Linear growth of real contact area for exponential asperity heights

1. Premises and conventions

Two bodies are pressed together by a normal load P over a nominal area A₀. Body 1 is rough and body 2 is flat. The real contact area A is the summed area of the spots in which they touch, projected on the nominal plane. Compressive loads and pressures count as positive.

(P1) Geometry. Body 1 carries η summits (asperities) per unit nominal area. The height z of a summit is measured from a reference plane in body 1, positive towards body 2. Every summit is a paraboloid with the same tip radius R: at distance r from its axis the undeformed surface lies at height z − r²/(2R). Contact takes place on these paraboloids and nowhere else.

(P2) Elasticity. Both bodies are homogeneous, isotropic and linearly elastic, with Young's moduli E₁, E₂ and Poisson ratios ν₁, ν₂. Slopes are small, and each body responds to a contact spot as a half-space.

(P3) Interface. There is no adhesion and no friction. The surfaces exchange a pressure p ≥ 0 where they touch and no traction elsewhere.

(P4) Independence. Each asperity deforms under its own force. The displacement caused at one asperity by the forces on the others is set to zero, and contact spots do not merge.

(P5) Heights. The summit heights have a normalised probability density φ(z). Above a threshold z₀ it is exponential with scale s:

φ(z) = (f/s) exp[−(z − z₀)/s] for z ≥ z₀.

Integration from z₀ to ∞ shows that f, with 0 < f ≤ 1, is the fraction of summits in this tail. Below z₀ the density is arbitrary.

(P6) Averages. The number of contacts n, the area A and the load P are expectation values over φ.

The separation h is the distance from the reference plane to the plane that the surface of body 2 would occupy if undeformed. Both planes move with the remote parts of their bodies. A summit of height z has the overlap

δ = z − h.

The separation is restricted to h ≥ z₀, so that every summit with positive overlap belongs to the tail.

2. Elastic response of the two bodies

By Boussinesq's solution, a normal point force Q on an isotropic, linearly elastic half-space displaces the surface at distance ρ by

u = (1 − ν²)Q/(πEρ),

counted into the body. By action and reaction both bodies carry the same pressure p. By P3 there is no tangential traction to add. Let w be the sum of the two inward surface displacements at a field point. Superposition of point forces p dS, at distance ρ from the field point, gives

w = [1/(πE*)] ∫ (p/ρ) dS, (1)

where the contact modulus E* is defined by

1/E* = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂. (2)

The four elastic constants thus enter through the single quantity E*.

3. One asperity

Contact conditions

Without deformation, the gap at distance r from the axis of a summit would be h − z + r²/(2R) = r²/(2R) − δ. The displacements open it by w, so the gap under load is

g(r) = r²/(2R) − δ + w(r). (3)

The bodies cannot interpenetrate, and P3 forbids tension as well as pressure across an open gap. At every point, therefore,

g ≥ 0, p ≥ 0, pg = 0. (4)

These conditions fix the pressure. Suppose that p, g, w and p′, g′, w′ are two solutions for the same δ. By (3), g − g′ = w − w′. With (4),

∫ (p − p′)(w − w′) dS = −∫ (pg′ + p′g) dS ≤ 0.

The left side is twice the elastic energy stored by the pressure p − p′, which is positive unless p − p′ vanishes. Hence p = p′, and it suffices to exhibit one solution.

For δ ≤ 0 the choice p = 0 satisfies (4). Such a summit carries no force and contributes no area.

Trial pressure

For δ > 0 try the Hertz distribution on a circle of radius a:

p(r) = p₀ √(1 − r²/a²) for r ≤ a, p = 0 for r > a. (5)

The radius a and the peak pressure p₀ are to be determined.

To evaluate (1), take polar coordinates (ρ, θ) about a field point at distance r from the axis, with θ measured from the direction towards the axis. The element dS = ρ dρ dθ cancels the factor 1/ρ. What remains is the integral of p along straight lines through the field point, followed by an integral over θ.

The line at angle θ passes the axis at distance r|sin θ|. It cuts the circle in a chord of half-length b, where

b² = a² − r² sin²θ.

Let t be the coordinate along the chord, measured from its midpoint. The point t lies at squared distance r² sin²θ + t² from the axis, so (5) gives p = (p₀/a)√(b² − t²) there. The integral of √(b² − t²) from −b to b is the area of a half disc, πb²/2. Each chord therefore contributes πp₀b²/(2a), and (1) becomes

w(r) = [p₀/(2E*a)] ∫ (a² − r² sin²θ) dθ, (6)

with θ covering each chord once.

Inside the circle

For r ≤ a every line through the field point meets the circle. The rays θ and θ + π together form one chord, so θ runs from 0 to π. Over this interval sin²θ has the mean 1/2, and

w(r) = [πp₀/(4E*a)] (2a² − r²). (7)

Contact requires g = 0, that is w = δ − r²/(2R), for all r ≤ a. Both this expression and (7) consist of a constant and a term in r². Equate the coefficients:

terms in r²: πp₀/(4E*a) = 1/(2R),

constant terms: πp₀a/(2E*) = δ.

The first equation gives p₀. Inserting it in the second gives a:

p₀ = 2E*a/(πR), a² = Rδ. (8)

Outside the circle

It remains to show that the gap is open for r > a. A ray now meets the circle if |θ| ≤ θ₁, where sin θ₁ = a/r, and it then crosses a whole chord. The integral of sin²θ from −θ₁ to θ₁ is θ₁ − sin θ₁ cos θ₁. By (8) the prefactor in (6) equals 1/(πR). Hence

w(r) = [1/(πR)] [(2a² − r²)θ₁ + a√(r² − a²)].

Put β = π/2 − θ₁, so that 0 < β < π/2, r = a/cos β and √(r² − a²) = a tan β. Insert w and δ = a²/R in (3). The part of w that comes from π/2 is (2a² − r²)/(2R), and it cancels r²/(2R) − δ. With r² − 2a² = a²(tan²β − 1), the remainder is

g = [a²/(πR)] [β tan²β + (tan β − β)].

Both terms in the bracket are positive, because tan β > β on this interval. All of (4) is satisfied, so (5) with (8) is the solution.

Area and force

The area α of the spot follows from (8):

α(δ) = πa² = πRδ. (9)

The force F is the integral of (5) over the circle. With v = r/a,

F = 2πa²p₀ ∫₀¹ v√(1 − v²) dv = (2/3)πa²p₀.

Insert p₀ and then a from (8):

F(δ) = 4E*a³/(3R) = (4/3)E* R^(1/2) δ^(3/2). (10)

Elimination of δ between (9) and (10) gives

α = π[3RF/(4E*)]^(2/3). (11)

The area of one spot grows as the 2/3 power of its force. If all ηA₀ summits had the same height, each would carry F = P/(ηA₀), and the total area would be

A = π(ηA₀)^(1/3) [3RP/(4E*)]^(2/3).

Summits of equal height thus give an area that is not linear in the load and that depends on the density η.

4. Sum over the asperities

The expected number of summits with heights between z and z + dz is ηA₀φ(z) dz. By section 3 those with z > h touch. By P4 each obeys (9) and (10) with its own overlap z − h, and the areas and forces add. Define the overlap moments

Iₘ(h) = ∫ (z − h)^m φ(z) dz, z from h to ∞. (12)

A touching summit contributes 1 to the count, πRδ to the area and (4/3)E*R^(1/2)δ^(3/2) to the load. The three totals are therefore the moments of order 0, 1 and 3/2:

n = ηA₀ I₀(h), (13)

A = πR ηA₀ I₁(h), (14)

P = (4/3)E* R^(1/2) ηA₀ I_(3/2)(h). (15)

Divide (14) by (15):

A/P = [3π√R/(4E*)] I₁(h)/I_(3/2)(h). (16)

The factor ηA₀ has cancelled, and P5 has not yet been used. At a given separation the ratio is independent of the density for any φ with finite moments. At a given load the density can still enter through h, since (15) ties h to P/(ηA₀). It drops out there too if the quotient of the moments does not depend on h.

5. Moments of the exponential tail

For h ≥ z₀ the whole range of integration in (12) lies in the tail of P5. Substitute z = h + sξ, with ξ from 0 to ∞. The exponential splits into a factor that contains h and a factor that contains ξ:

φ(z) dz = f exp[−(h − z₀)/s] exp(−ξ) dξ.

Since (z − h)^m = s^m ξ^m,

Iₘ(h) = f exp[−(h − z₀)/s] s^m Γ(m + 1), (17)

where Γ(m + 1) is Euler's integral of ξ^m exp(−ξ) from 0 to ∞. Every moment depends on h through the same factor.

Three values of Γ are needed. Direct integration gives Γ(1) = 1. Integration by parts gives Γ(m + 1) = mΓ(m) for m > 0, so Γ(2) = 1. The substitution ξ = v² turns Γ(1/2) into the Gaussian integral of exp(−v²) over the whole real line, which is √π. Two steps of the recursion then give

Γ(5/2) = (3/2)(1/2)√π = 3√π/4.

Insert (17) in (13), (14) and (15), and express the last two through n:

n = ηA₀f exp[−(h − z₀)/s], (18)

A = πRs n, (19)

P = √π E* R^(1/2) s^(3/2) n. (20)

In (20) the factor 4/3 of the Hertz force has cancelled the factor 3/4 in Γ(5/2).

6. Result

Area and load are both proportional to n. Divide (19) by (20):

A/P = πRs/[√π E* R^(1/2) s^(3/2)],

that is

A/P = √(πR/s)/E*. (21)

The right side contains neither the separation h nor the density η, nor A₀, f or z₀. The real contact area is proportional to the load, with a coefficient set by the contact modulus and the ratio of tip radius to height scale.

The condition h ≥ z₀ translates into a bound on the load. By (18) and (20), P rises monotonically as h falls. At h = z₀ all ηA₀f summits of the tail touch, and the load reaches

Pₜ = √π ηA₀f E* R^(1/2) s^(3/2). (22)

Equation (21) therefore holds for 0 < P ≤ Pₜ. The density sets the length of the linear range and leaves its slope unchanged.

7. Consequences

Mean pressure on the real area

The inverse of (21) is the mean contact pressure:

p_c = P/A = E*√[s/(πR)]. (23)

It is the same at every load up to Pₜ. With the nominal pressure pₙ = P/A₀, the fraction of the nominal area in contact is

A/A₀ = pₙ/p_c. (24)

At P = Pₜ this fraction reaches πηfRs, by (18) and (19).

Population of the spots

Among the touching summits the overlap has the probability density φ(h + δ)/I₀(h). By P5 and (17) this is

ψ(δ) = (1/s) exp(−δ/s), δ ≥ 0, (25)

which does not contain h. Write ⟨…⟩ for the mean over ψ. Then ⟨δ^m⟩ = s^m Γ(m + 1). With a = √(Rδ) and Γ(3/2) = √π/2,

⟨a⟩ = √(πRs)/2, a_rms = √⟨a²⟩ = √(Rs),

⟨α⟩ = πRs, ⟨F⟩ = √π E* s √(Rs). (26)

This reconciles the linear law (21) with the power law (11). As the load rises, each existing spot grows according to (11), while further summits enter with zero area. By (25) the distribution of spot sizes stays the same. The total area grows because the number of spots, n = P/⟨F⟩, grows in proportion to the load.

Separation and stiffness

Equations (18), (20) and (22) combine to P = Pₜ exp[−(h − z₀)/s]. Solve for the separation:

h = z₀ + s ln(Pₜ/P). (27)

Each tenfold increase of the load within the linear range closes the separation by s ln 10. Doubling η at fixed load doubles Pₜ and raises h by s ln 2, while n and A keep their values.

The normal stiffness of the interface is K = −∂P/∂h. Differentiation of the exponential gives

K = P/s. (28)

The same value follows from the single spots. By (10), one spot has the stiffness ∂F/∂δ = 2E*√(Rδ) = 2E*a. The n spots act in parallel, so K = 2E*n⟨a⟩ = √π E* n√(Rs). By (20) this equals P/s.

8. Converse: a constant ratio requires an exponential tail

Keep P1 to P4 and P6, and drop P5. Let φ be continuous for z ≥ z₀, with non-zero weight there and a finite moment of order 3/2. Suppose that A = kP for all h ≥ z₀, with a constant k > 0.

First express the load through the area. The substitution y = h + (z − h)v gives

∫ (z − y)(y − h)^(−1/2) dy = (4/3)(z − h)^(3/2), y from h to z,

because the integral of (1 − v)/√v from 0 to 1 is 2 − 2/3 = 4/3. Multiply by φ(z) and integrate over z from h to ∞. The integrand is non-negative, so the order of integration may be exchanged (Tonelli's theorem). On the left the integral over z then gives I₁(y), and the right side is (4/3)I_(3/2)(h). With (14) and (15),

P(h) = [E*/(π√R)] ∫ A(y)(y − h)^(−1/2) dy, y from h to ∞. (29)

Now impose A = kP, and put λ = kE*/(π√R):

A(h) = λ ∫ A(y)(y − h)^(−1/2) dy, y from h to ∞. (30)

Equation (30) holds at every y ≥ h as well, so it may be inserted for A(y) in its own right side, with z as the new integration variable. Exchange the order of integration again. The inner integral is

∫ [(y − h)(z − y)]^(−1/2) dy = π, y from h to z,

since the substitution y = h + (z − h) sin²θ turns it into the integral of 2 from 0 to π/2. Thus

A(h) = πλ² ∫ A(z) dz, z from h to ∞.

Differentiation gives ∂A/∂h = −πλ²A. The area is therefore proportional to exp(−h/s), with

s = 1/(πλ²) = πR/(kE*)². (31)

Finally, differentiate (14) twice. From (12), ∂I₁/∂h = −I₀ and ∂I₀/∂h = −φ(h), so

∂²A/∂h² = πR ηA₀ φ(h).

Hence φ is proportional to exp(−z/s) for z ≥ z₀, and (31) solved for k reproduces (21). Within these premises, A/P is constant for all h ≥ z₀ if and only if the heights above z₀ are exponentially distributed.

9. Range of validity

Equation (21) rests on P1 to P6 and on P ≤ Pₜ: equal paraboloidal tips, linear isotropic elasticity, no adhesion, no friction and no elastic coupling between asperities. The geometric premises can be expressed through the parameters of the model.

Small slopes (P2). The undeformed slope at the rim of a spot is a/R. By (26) its root mean square is √(s/R), so the premise reads s ≪ R.

Half-spaces (P2). If body 1 is a layer of thickness H, the premise is taken as a_rms ≪ H.

Separate spots (P4). Define the spacing of the spots as ℓ = √(A₀/n). Since A = nπa_rms²,

a_rms/ℓ = √[A/(πA₀)]. (32)

Spots that are small compared with their spacing correspond to A ≪ A₀.

Large overlaps. The tail in P5 has no upper end, so the sums apply (9) and (10) to arbitrarily large δ. The weight of these terms follows from (25). Let q_A and q_P be the shares of area and load carried by summits with δ > xs, where x is a positive number. They are the integrals of ξ exp(−ξ)/Γ(2) and of ξ^(3/2) exp(−ξ)/Γ(5/2) from x to ∞. Integration by parts, once for the first and twice for the second, gives

q_A = (1 + x) exp(−x),

q_P = erfc(√x) + 2√(x/π) (1 + 2x/3) exp(−x), (33)

where erfc is the complementary error function. Neither share depends on the load. Leaving these summits out of both sums multiplies A/P by (1 − q_A)/(1 − q_P). By (8), all the remaining spots obey

a/R ≤ √(xs/R), p₀ ≤ (2E*/π)√(xs/R). (34)

10. Numerical illustration: rough deposited oxide pressed on silicon

Body 1 is a model oxide layer. All its parameters are assumed:

Young's modulus E₁ = 70 GPa
Poisson ratio ν₁ = 0.2
thickness H = 1 µm
tip radius R = 200 nm
height scale s = 0.2 nm
summit density η = 500 µm⁻²
tail fraction f = 0.3

Body 2 is flat silicon. The nominal area is A₀ = 1 mm². The interface is taken to obey P3. The results below belong to this model.

Elastic constants. The compiled values for silicon (Oses 2018, temperature not stated) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. To meet P2, the cubic crystal is replaced by an isotropic solid with the Hill-averaged moduli. Its bulk modulus is

B = (C₁₁ + 2C₁₂)/3 = 97.8 GPa.

Its shear modulus G is the arithmetic mean of the Voigt and Reuss values:

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,

G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 64.9 GPa,

G = (G_V + G_R)/2 = 66.5 GPa.

The relations of isotropic elasticity then give

E₂ = 9BG/(3B + G) = 163 GPa,

ν₂ = (3B − 2G)/[2(3B + G)] = 0.223.

By (2), the contact modulus is E* = 51.1 GPa.

Quantities independent of the load. Equations (21) and (23) give

A/P = 1100 µm²/N, p_c = 0.912 GPa.

By (26), the spots have a root-mean-square radius of 6.32 nm, a mean area of 126 nm² and a mean force of 1.15 × 10⁻⁷ N.

Linear range. By (22), the tail is used up at Pₜ = 17.2 N. This is a nominal pressure of 17.2 MPa, at which the contact fraction is 1.88 %.

Geometric premises. The root-mean-square rim slope is √(s/R) = 0.0316, and a_rms/H = 0.00632. By (32), a_rms/ℓ is at most 0.0775 over the linear range. All three ratios are below one tenth.

Large overlaps. For x = 10, (33) gives q_A = 0.050 % and q_P = 0.12 %. Leaving out these summits would raise A/P by 0.075 %. By (34), all other spots have a/R ≤ 0.10 and p₀ ≤ 3.25 GPa.

Three loads. Each of the following lies below Pₜ. The area comes from (21), the fraction from (24), the number of spots from n = P/⟨F⟩ and the separation from (27).

P = 0.1 N: A = 110 µm², A/A₀ = 1.10 × 10⁻⁴, n = 8.72 × 10⁵, h − z₀ = 1.03 nm

P = 1 N: A = 1100 µm², A/A₀ = 0.00110, n = 8.72 × 10⁶, h − z₀ = 0.569 nm

P = 10 N: A = 1.10 × 10⁴ µm², A/A₀ = 0.0110, n = 8.72 × 10⁷, h − z₀ = 0.108 nm

Each tenfold step in load closes the separation by 0.461 nm and multiplies both the number of spots and the real area by ten. Doubling the summit density at any of these loads raises the separation by 0.139 nm and leaves the area unchanged. In each case the model oxide touches the silicon over 1100 µm² per newton of load.

A single line of slope 1 gives the area against the load on logarithmic axes for exponential heights, whether the summit density is η = 500 µm⁻² or ten times that; it is (21) for the model oxide, with R = 200 nm, s = 0.2 nm and E* = 51.1 GPa, drawn up to just below Pₜ. Summits of equal height (section 3), with the same R, E* and A₀, give lines of slope 2/3 instead. Their area is larger throughout this range, and the tenfold density multiplies it by 2.15.

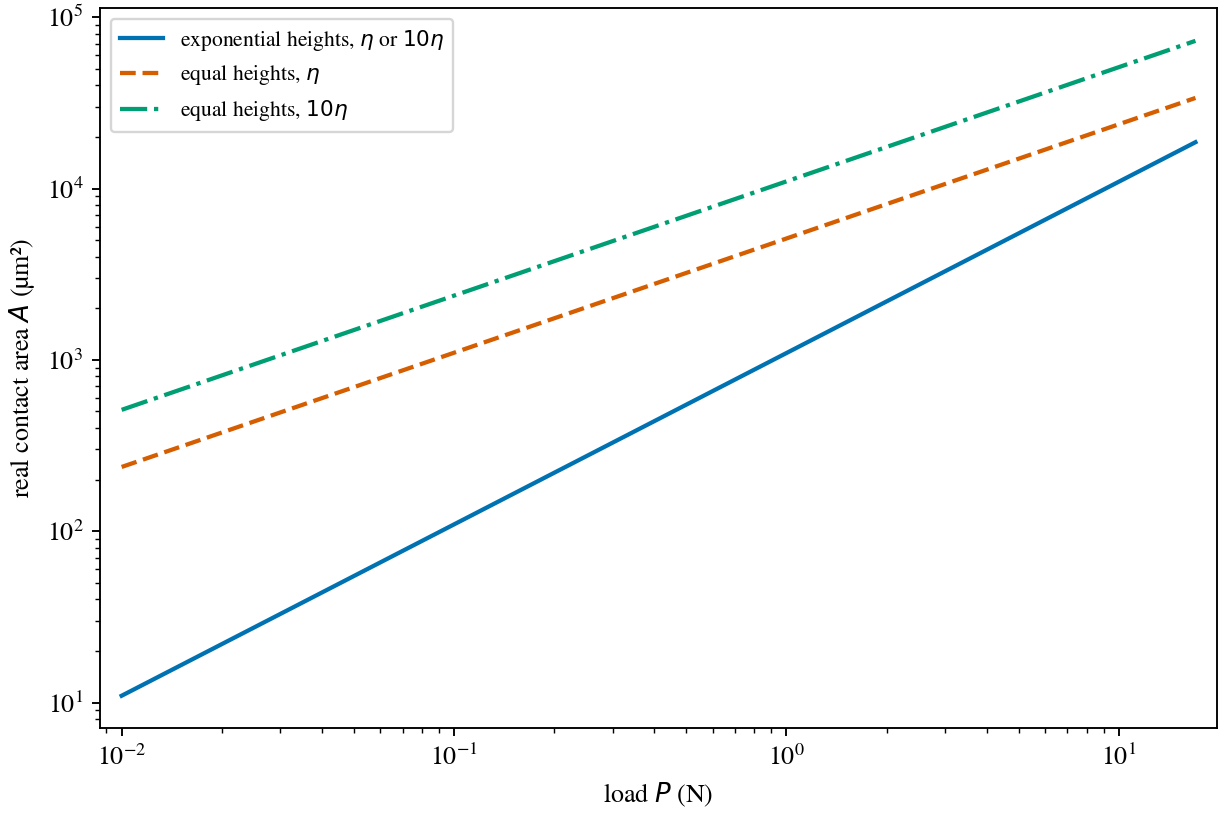

